# Appendix: Residual threshold error after finite diode-connected compensation

## Model and conventions

An n-channel thin-film transistor (TFT) has its source at ground, and all voltages are measured from there. Its threshold voltage is $V_T>0$. In saturation, for gate voltage $V_G>V_T$, the drain current is

$$I=\frac{k}{2}(V_G-V_T)^2,\qquad k=\mu C_{\rm ox}\frac{W}{L},$$

with mobility $\mu$, gate capacitance per area $C_{\rm ox}$, channel width $W$ and channel length $L$. The current is taken as zero for $V_G\le V_T$.

A capacitor $C$ joins the gate to a data line. It is the sole capacitance at the gate node, and leakage is set to zero. The pixel works in two phases.

1. **Compensation.** The gate is charged to $V_0>V_T$. From time zero the gate is tied to the drain, the branch of the light-emitting diode is open, and the data line is held at constant potential. The node discharges through the TFT for a time $t$.
2. **Emission.** The gate is disconnected from the drain and floats. The data line is stepped by $V_d>0$. The diode branch is closed and keeps the TFT in saturation.

The overdrive is $u=V_G-V_T$, with initial value $u_0=V_0-V_T$. The gate voltage at the end of compensation is the stored voltage $V_s$.

## Problem 1. The discharge law

Show that the diode-connected TFT is in saturation, and find $V_s$ after a time $t$.

**Solution.** Saturation requires a drain voltage of at least $V_G-V_T$. Here the drain voltage equals $V_G$, which exceeds $V_G-V_T$ because $V_T>0$. The square law therefore holds throughout the discharge.

The current removes charge from the node. Since $V_T$ is constant in time, $dV_G/dt=du/dt$, and

$$C\frac{du}{dt}=-\frac{k}{2}u^2 .$$

Separating the variables and integrating from $u_0$ to the final overdrive $u_t$ gives

$$\frac{1}{u_t}-\frac{1}{u_0}=\frac{kt}{2C}. \tag{1}$$

With the dimensionless compensation time

$$b=\frac{k u_0 t}{2C},$$

the result is

$$u_t=\frac{u_0}{1+b},\qquad V_s=V_T+\frac{u_0}{1+b}. \tag{2}$$

At $b=1$ the overdrive has fallen to half its initial value. For every finite $t$ the stored voltage lies above $V_T$.

## Problem 2. A small threshold shift

The threshold changes by a small amount while $V_0$, $k$, $C$ and $t$ stay fixed. Find the fraction of the change that the stored voltage fails to follow.

**Solution.** Full compensation means that $V_s$ rises by as much as $V_T$. The uncompensated fraction is therefore

$$f=1-\frac{\partial V_s}{\partial V_T}.$$

Because $V_s=V_T+u_t$, this equals $f=-\partial u_t/\partial V_T$. The initial overdrive is $u_0=V_0-V_T$, so at fixed $V_0$ it changes by $du_0=-dV_T$. Hence $f=\partial u_t/\partial u_0$.

The right side of equation (1) is constant under this change. Its differential reads

$$\frac{du_t}{u_t^2}=\frac{du_0}{u_0^2},$$

and therefore

$$f=\left(\frac{u_t}{u_0}\right)^2=\frac{1}{(1+b)^2}. \tag{3}$$

The square arises because $b$ itself contains $u_0$. A device with a higher threshold starts with less overdrive and also discharges more slowly, so the difference between two devices shrinks faster than the overdrive of either.

Since the current is proportional to $u^2$, equation (3) also states that $f$ is the ratio of the final to the initial discharge current.

## Problem 3. Incomplete discharge and incomplete compensation

Keep $k$, $t$ and $C$ fixed and let the initial overdrive grow without bound. Find the limits of $u_t$ and $f$ within the square-law model.

**Solution.** Write $b=au_0$ with $a=kt/(2C)$. Then

$$u_t=\frac{u_0}{1+au_0}\;\longrightarrow\;\frac{1}{a}=\frac{2C}{kt},\qquad f=\frac{1}{(1+au_0)^2}\;\longrightarrow\;0 .$$

The stored voltage keeps a finite offset above $V_T$, yet a small threshold shift is followed completely in this limit. In this limit the offset $u_t$ is common to devices of equal $k$, and it adds to the data step. The fraction $f$ measures the difference between devices of unequal $V_T$. The two quantities must be kept apart: relative to their initial values, the offset falls as $1/(1+b)$ and the difference as $1/(1+b)^2$.

## Problem 4. A finite threshold shift

The threshold changes from $V_T$ to $V_T+\delta$, with $V_T+\delta>0$ and $\delta<u_0$. Find the residual error $\varepsilon$, defined as the part of $\delta$ that is missing from the change of $V_s$.

**Solution.** The shifted device starts from $u_0-\delta$. Its dimensionless compensation time is

$$b_\delta=b\left(1-\frac{\delta}{u_0}\right).$$

The residual error is the difference of the two final overdrives. With $a=b/u_0$,

$$\varepsilon=\frac{u_0}{1+au_0}-\frac{u_0-\delta}{1+a(u_0-\delta)} .$$

Over the common denominator the terms $au_0(u_0-\delta)$ cancel and $\delta$ remains:

$$\varepsilon=\frac{\delta}{(1+b)(1+b_\delta)}. \tag{4}$$

For $\delta\to0$ the ratio $\varepsilon/\delta$ returns to equation (3). For $\delta>0$ and $b>0$ one has $b_\delta<b$, so the uncompensated fraction of a finite upward shift is larger than $1/(1+b)^2$. For a downward shift it is smaller.

## Problem 5. Time and capacitance for a target fraction

A small-shift fraction $f$ between 0 and 1 is prescribed. Find the required time at given $C$ and the largest permitted $C$ at given time. Then find how $f$ responds to a change of $C$.

**Solution.** Equation (3) gives $b=f^{-1/2}-1$. Inserting the definition of $b$ yields

$$t=\frac{2C}{ku_0}\left(f^{-1/2}-1\right),\qquad C_{\max}=\frac{k u_0 t}{2\left(f^{-1/2}-1\right)}. \tag{5}$$

The required time is proportional to $C$. At fixed time, $b$ is proportional to $1/C$, and differentiation of $\ln f=-2\ln(1+b)$ gives

$$\frac{\partial\ln f}{\partial\ln C}=\frac{2b}{1+b}. \tag{6}$$

This slope lies between 0 and 2. For $b\gg1$ the fraction grows nearly as $C^2$. For $b\ll1$ the slope tends to zero because $f$ has approached its upper limit of 1.

## Problem 6. From voltage error to current error

After compensation the data line is stepped by $V_d$. Find the relative change of the emission current caused by the shift $\delta$.

**Solution.** The gate floats and $C$ is its sole capacitance, so the voltage across $C$ is preserved and the gate rises by the full step $V_d$. The overdrive of the unshifted device becomes $V_d+u_t$, and its current is

$$I=\frac{k}{2}(V_d+u_t)^2 .$$

The threshold has dropped out except through $u_t$. In the shifted device the overdrive is $V_d+u_t-\varepsilon$, which is positive because its final compensation overdrive $u_t-\varepsilon$ is positive. Therefore

$$\frac{\Delta I}{I}=\left(1-\frac{\varepsilon}{V_d+u_t}\right)^2-1. \tag{7}$$

To first order in $\delta$ this becomes

$$\frac{\Delta I}{I}=-\frac{2\delta}{(1+b)^2\,(V_d+u_t)} .$$

If the gate were instead set to $V_T+u_t+V_d$ in both devices, with $V_T$ the unshifted threshold, the overdrive of the shifted device would be $V_d+u_t-\delta$. For $\delta\le V_d+u_t$, $\varepsilon$ in equation (7) would then be replaced by the whole shift $\delta$.

## Problem 7. A micro-LED pixel with a large storage capacitor

A model micro-LED pixel has a storage capacitor of 10 pF. Its TFT has an assumed $k$ of 10 µA/V² and an assumed threshold of 1 V. The node is charged to 5 V, compensation lasts 1.5 µs, and the data step is 2 V. The threshold then rises by an assumed 0.3 V.

(a) Find the stored voltage, the residual error and the current error.
(b) Repeat the calculation for a capacitor of 2 pF.
(c) Find the time that brings the small-shift fraction of the large capacitor to 0.01, and the largest capacitor that reaches this fraction in the original time.

**Solution.** (a) The initial overdrive is 4 V, and the definition of $b$ gives $b=$ 3. By equation (2) the final overdrive is 1 V and the stored voltage is 2 V.

Equation (3) gives a small-shift fraction of 0.0625. For the stated finite shift, $b_\delta=$ 2.77, and equation (4) raises the fraction to 0.0662. The stored voltage rises by 280 mV, which leaves a residual error of 19.9 mV.

The emission current before the shift is 45 µA. Equation (7) gives a relative change of −1.32%. With the gate set to $V_T+u_t+V_d$ of the unshifted device both before and after the shift, the change would be −19%.

(b) The same formulas with the smaller capacitor give the second column of values.

| Quantity | Large capacitor | Small capacitor |
|---|---:|---:|
| $C$ (pF) | 10 | 2 |
| $b$ | 3 | 15 |
| Final overdrive $u_t$ (V) | 1 | 0.250 |
| Small-shift fraction $f$ | 0.0625 | 0.00391 |
| Finite-shift fraction $\varepsilon/\delta$ | 0.0662 | 0.00420 |
| Residual error $\varepsilon$ (mV) | 19.9 | 1.26 |
| Current change (%) | −1.32 | −0.112 |

The capacitance ratio is 5, and the small-shift fractions differ by a factor of 16. This factor is below the square of the capacitance ratio, as the slope in equation (6) requires.

(c) Equation (5) gives a compensation time of 4.50 µs for the large capacitor. If the time stays at 1.5 µs, the largest permitted capacitor is 3.33 pF.

The target in (c) refers to a small shift. For the rise of 0.3 V, equation (4) gives an uncompensated fraction of 0.0107 at the longer time, which is above the target. In this model pixel the large storage capacitor thus has to be paid for with compensation time, in direct proportion to $C$, if the threshold error is to stay the same.

The large capacitor reaches the target fraction of 0.01 only after 4.50 µs, whereas the small one reaches it after 0.900 µs, before the original compensation time has ended. The curves give the small-shift fraction $f$ of equation (3) against the compensation time $t$ for both capacitors, with $k$ held at 10 µA/V² and the initial overdrive at 4 V.

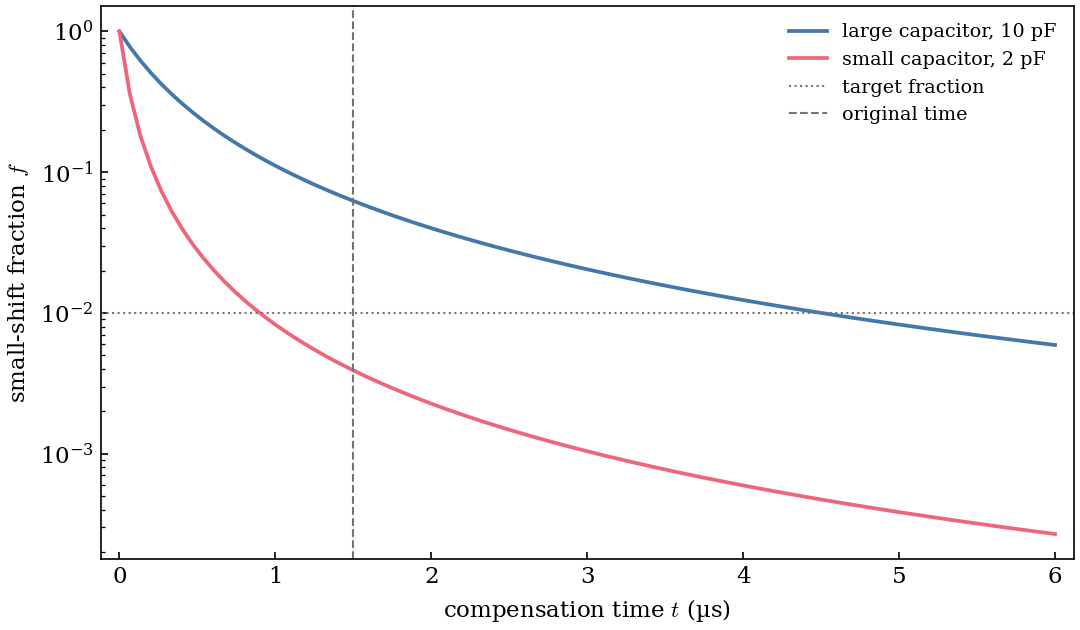

